# Appendix: Limits and scaling of the short-range-order correction to the Nordheim rule

## Premises and conventions

An alloy A$_{1-x}$B$_x$ occupies a rigid fcc lattice with cubic lattice constant $a$ and atomic volume $\Omega=a^3/4$. The conduction electrons have the free-electron mass $m$ and fill a sphere of radius $k_F$, with $Z$ electrons per atom. Scattering by the occupation disorder is elastic and treated by the golden rule. All resistivities below are those due to this disorder.

Let $p_j=1$ if site $j$ holds B and $p_j=0$ otherwise. The Warren–Cowley parameter of shell $i$, at distance $R_i$ with $z_i$ sites, is

$$\alpha_i=1-\frac{P_{AB}(R_i)}{x},$$

where $P_{AB}(R_i)$ is the probability of finding B at distance $R_i$ from an A atom. Negative $\alpha_i$ means an excess of unlike pairs. The joint probability of an A–B pair is $x(1-x)(1-\alpha_i)$, so that of a B–B pair is $x^2+x(1-x)\alpha_i$. Hence

$$\langle(p_0-x)(p_R-x)\rangle=x(1-x)\,\alpha(R),\qquad \alpha(0)=1 .$$

The difference of the two spherical atomic potentials enters through

$$w(q)=\frac1\Omega\int[v_B(r)-v_A(r)]\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r ,$$

which is an energy. For $N$ atoms the mean squared matrix element between plane waves is

$$\langle|M_{\mathbf q}|^2\rangle=\frac{x(1-x)}{N}|w(q)|^2S(\mathbf q),\qquad S(\mathbf q)=\sum_{\mathbf R}\alpha(R)\,e^{i\mathbf q\cdot\mathbf R}.$$

## The correction

The Boltzmann resistivity is the minimum of a variational functional over trial distributions. For the random alloy, $S=1$, scattering depends on the angle between $\mathbf k$ and $\mathbf k'$ alone, and the minimum is reached by a shifted Fermi sphere, $\phi\propto\mathbf k\cdot\mathbf u$. Since the functional is stationary there, the same $\phi$ gives the resistivity of the correlated alloy correctly to first order in the $\alpha_i$.

With this $\phi$, a transfer $\mathbf q$ carries the factor $(\mathbf q\cdot\mathbf u)^2$, which cubic symmetry replaces by $q^2/3$. The phase space for joining two points of the sphere by $\mathbf q$ is proportional to $1/q$ for $0<q<2k_F$. Together with $d^3q$ this gives the weight $q^3\,dq$ and an average over the directions of $\mathbf q$. That average turns $e^{i\mathbf q\cdot\mathbf R}$ into $\sin(qR)/(qR)$. Therefore

$$\boxed{\frac{\rho}{\rho_r}=1+\sum_i z_i\alpha_iY_i+O(\alpha^2)},\qquad
Y_i=\frac{\displaystyle\int_0^{2k_F}q^3|w(q)|^2\frac{\sin qR_i}{qR_i}\,dq}{\displaystyle\int_0^{2k_F}q^3|w(q)|^2\,dq}.$$

Here $\rho_r$ is the resistivity of the random alloy of the same composition.

## Dimensional analysis

Take the screened model $w(q)=w_0\kappa^2/(q^2+\kappa^2)$ and define

$$t=\frac{q}{2k_F},\qquad X_i=2k_FR_i,\qquad s=\frac{\kappa}{2k_F}.$$

The amplitude $w_0$, the mass and the charge cancel from the ratio, leaving

$$Y_i=Y(X_i,s)=\frac1{A(s)}\int_0^1\frac{t^3}{(t^2+s^2)^2}\frac{\sin X_it}{X_it}\,dt,$$

$$A(s)=\int_0^1\frac{t^3\,dt}{(t^2+s^2)^2}=\frac12\left[\ln\frac{1+s^2}{s^2}-\frac1{1+s^2}\right].$$

For the first four fcc shells $R_i=a\sqrt{i/2}$. With $k_F^3=12\pi^2Z/a^3$,

$$X_i=(12\pi^2Z)^{1/3}\sqrt{2i}.$$

The lattice constant has dropped out: a uniform dilation at fixed $Z$ and fixed $s$ leaves every $Y_i$ unchanged.

The random resistivity does carry the scales. From $\rho_r=m/(ne^2\tau)$, with $n=Z/\Omega$ and the golden-rule transport rate,

$$\rho_r=\frac{3\pi m^2\Omega w_0^2}{\hbar^3e^2k_F^2}\,x(1-x)\,G(s)
=\frac{9\pi^3Z}{4}\,\frac{\hbar}{e^2k_F}\left(\frac{w_0}{E_F}\right)^2x(1-x)\,G(s),$$

where $E_F=\hbar^2k_F^2/2m$ and $G(s)=4s^4A(s)$. The factor $x(1-x)$ is the Nordheim rule.

## Regimes of shell distance, $X=2k_FR$

For point scatterers, $s\to\infty$, the integral is elementary:

$$Y_\infty(X)=\frac{4F(X)}{X^4},\qquad F(X)=\int_0^Xu^2\sin u\,du=2X\sin X+(2-X^2)\cos X-2 .$$

**Small $X$.** Expanding $\sin(Xt)/(Xt)$ gives

$$Y_\infty=1-\frac{X^2}{9}+O(X^4).$$

If every correlated shell lies in this regime, the correction becomes $\sum_iz_i\alpha_i$, the long-wavelength value of $S-1$. For finite $s$ the quadratic term is $-X^2\langle t^2\rangle_s/6$, with the average taken over the weight $t^3/(t^2+s^2)^2$.

**Large $X$.** Rearranging the closed form gives

$$Y_\infty=-\frac{4\cos X}{X^2}+\frac{8\sin X}{X^3}-\frac{8(1-\cos X)}{X^4}.$$

The leading term comes from the sharp limit $q=2k_F$. For fixed $s>0$, integration by parts gives its screened counterpart,

$$Y\simeq-\frac{\cos X}{X^2(1+s^2)^2A(s)}\qquad(X\gg1,\ s^2X\gg1),$$

away from the zeros of $\cos X$.

**Crossovers.** The envelope $4/X^2$ meets the small-$X$ limit 1 at $X=2$. The sign changes later. Since $F'=X^2\sin X$, $F(\pi)=\pi^2-4>0$, $F(2\pi)=-4\pi^2<0$ and $F(3\pi)=9\pi^2-4>0$, the first two positive zeros lie one each in $(\pi,2\pi)$ and $(2\pi,3\pi)$. They are $X_a=$ 4.09 and $X_b=$ 7.62.

For nearest neighbours and $Z=1$, $X_1=$ 6.95 falls between them, so $Y_\infty(X_1)<0$. Because $X_1\propto Z^{1/3}$, the two sign changes correspond to $Z=$ 0.204 and $Z=$ 1.32 electrons per atom.

## Regimes of screening, $s=\kappa/2k_F$

**Large $s$.** The weight is $t^3(1-2t^2/s^2+\dots)$ up to a constant. Expanding numerator and denominator yields

$$Y=Y_\infty+\frac2{s^2}\left[\frac23Y_\infty-K\right]+O(s^{-4}),\qquad K(X)=4\int_0^1t^5\frac{\sin Xt}{Xt}\,dt,$$

$$G=1-\frac4{3s^2}+O(s^{-4}).$$

**Small $s$.** The weight approaches $1/t$, cut off near $t=s$. At fixed $X$ with $sX\ll1$,

$$Y\simeq1-\frac{C(X)}{\ln(1/s)-1/2},\qquad G\simeq4s^4\left[\ln\frac1s-\frac12\right],$$

$$C(X)=\int_0^1\frac{1-\sin(Xt)/(Xt)}t\,dt=\ln X+\frac{\sin X}{X}-\mathrm{Ci}(X)+\gamma-1,$$

where $\gamma$ is Euler's constant and $\mathrm{Ci}$ the cosine integral. Forward scattering then dominates the weight, and $Y$ tends to 1 logarithmically.

**Crossovers.** The integrand of $G$ grows with $s$ at every $t>0$, so $G$ is monotonic. It reaches half its point-scatterer value at $s=$ 1.23.

For nearest neighbours at $Z=1$, $Y$ runs from 1 at $s\to0$ to a negative value at $s\to\infty$. By continuity it must vanish in between, and a zero lies at $s_c=$ 0.381. There $sX_1=$ 2.65, which exceeds 1; the zero is therefore obtained from the full integral, not from the small-$s$ form.

## Regimes of order and composition

The correction is linear in the $\alpha_i$, with neglected terms of second order. Shells 1 and 2 cancel at first order when

$$\frac{\alpha_2}{\alpha_1}=-\frac{z_1Y_1}{z_2Y_2}.$$

This ratio marks the crossover between correlations that raise the resistivity and those that lower it, if the other $\alpha_i$ vanish.

Composition limits the available order. The probability of A at distance $R_i$ from a B atom is $(1-x)(1-\alpha_i)$, and it cannot exceed 1. Thus

$$\alpha_i\ge-\frac{x}{1-x}.$$

For small $x$, negative $\alpha_1$ must therefore vanish at least as fast as $x$. If $Y_1<0$, its contribution to $x(1-x)\rho/\rho_r$ obeys

$$0\le x(1-x)z_1\alpha_1Y_1\le z_1|Y_1|x^2 .$$

The initial slope in $x$ is untouched by such ordering. The change appears at order $x^2$ at the earliest, the order of the curvature term $-x^2$ in Nordheim's $x(1-x)$. A prescribed negative $\alpha_1$ requires $x\ge|\alpha_1|/(1+|\alpha_1|)$.

## Numbers for a model alloy of the Ag–Au kind

The model is a monovalent fcc alloy at $x=$ 0.5. Its assumed parameters are $Z=1$, $a=$ 0.41 nm, $w_0=$ 1 eV, $\alpha_1=$ −0.05 and $\alpha_2=$ 0.04; all other $\alpha_i$ are set to zero. The screening is assumed to be of Thomas–Fermi form, $\kappa^2=4k_F/(\pi a_0)$ with Bohr radius $a_0$, so that

$$s=\frac1{\sqrt{\pi k_Fa_0}} .$$

This gives $k_F=$ 12.0 nm$^{-1}$ and $s=$ 0.709. The latter lies above $s_c$ and below the half-value point of $G$. The shell coefficients follow from the two integrals for $Y$:

| Shell | $z_i$ | $X_i$ | $z_iY_i$, point scatterers | $z_iY_i$, screened |
|---|---|---|---|---|
| 1 | 12 | 6.95 | −0.618 | −0.613 |
| 2 | 6 | 9.82 | 0.200 | 0.0871 |
| 3 | 24 | 12.0 | −0.628 | −0.347 |
| 4 | 12 | 13.9 | −0.0281 | −0.0543 |

The chosen order satisfies $12|\alpha_1|+6|\alpha_2|=$ 0.840, which is below 1. Hence $S(\mathbf q)>0$ for every $\mathbf q$.

With the screened coefficients, the first shell contributes 3.06 percent and the second 0.348 percent. Their sum gives

$$\frac{\rho}{\rho_r}=1+12\alpha_1Y_1+6\alpha_2Y_2,$$

with the value 1.034. Both contributions are positive: an excess of unlike nearest neighbours and of like second neighbours raises the resistivity of this model. Point scatterers would give 1.039. Cancellation would require $\alpha_2/\alpha_1=$ 7.04, whereas the chosen ratio is negative.

Point scatterers are compared with screened ones at $s=$ 0.709 by plotting $Y$ against $X=2k_FR$, with the four shell distances for $Z=1$ marked. The first two shells lie on opposite sides of a sign change in both cases. Screening leaves $Y$ almost unchanged at the first shell but reduces its magnitude at the second and third.

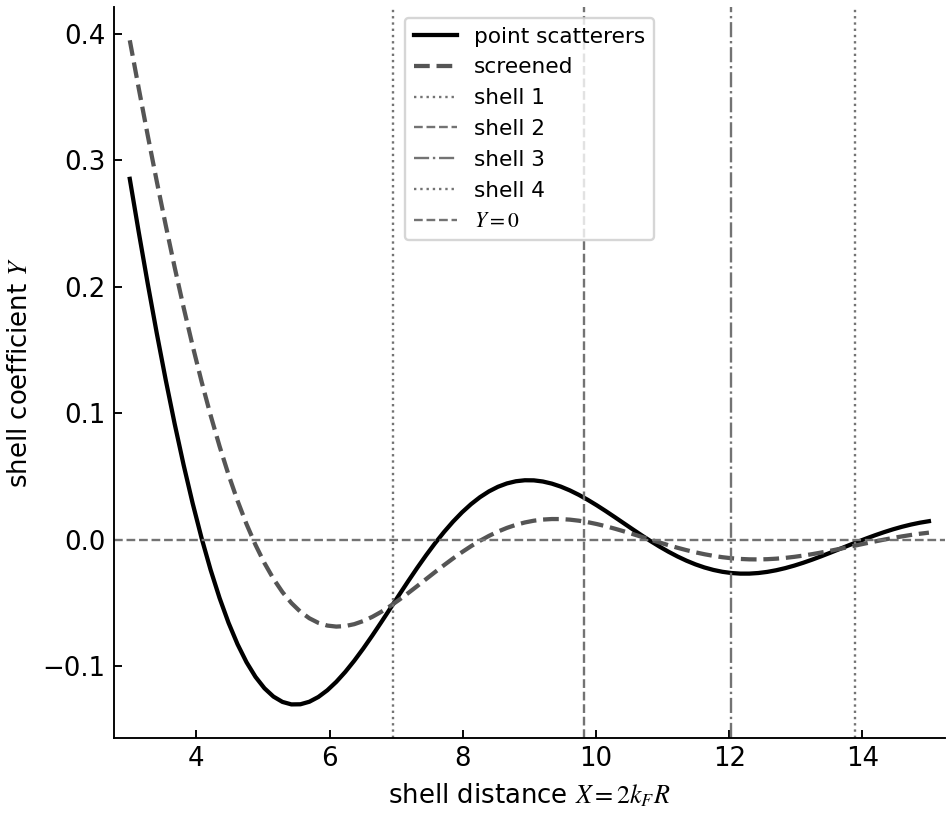

The random resistivity is $\rho_r=$ 4.34 × 10⁻⁸ Ω m, and short-range order adds 1.48 × 10⁻⁹ Ω m. The random-alloy mean free path,

$$\ell=\frac{3\pi^2\hbar}{e^2k_F^2\rho_r},$$

is 19.5 nm. The product $k_F\ell=$ 234 is well above 1, consistent with the weak-scattering premise.

In the dilute range the ordering bound is $z_1|Y_1|x^2$ with $z_1|Y_1|=$ 0.613, at the same $s$ and $Z$. The assumed $\alpha_1$ becomes inaccessible below $x=$ 0.0476.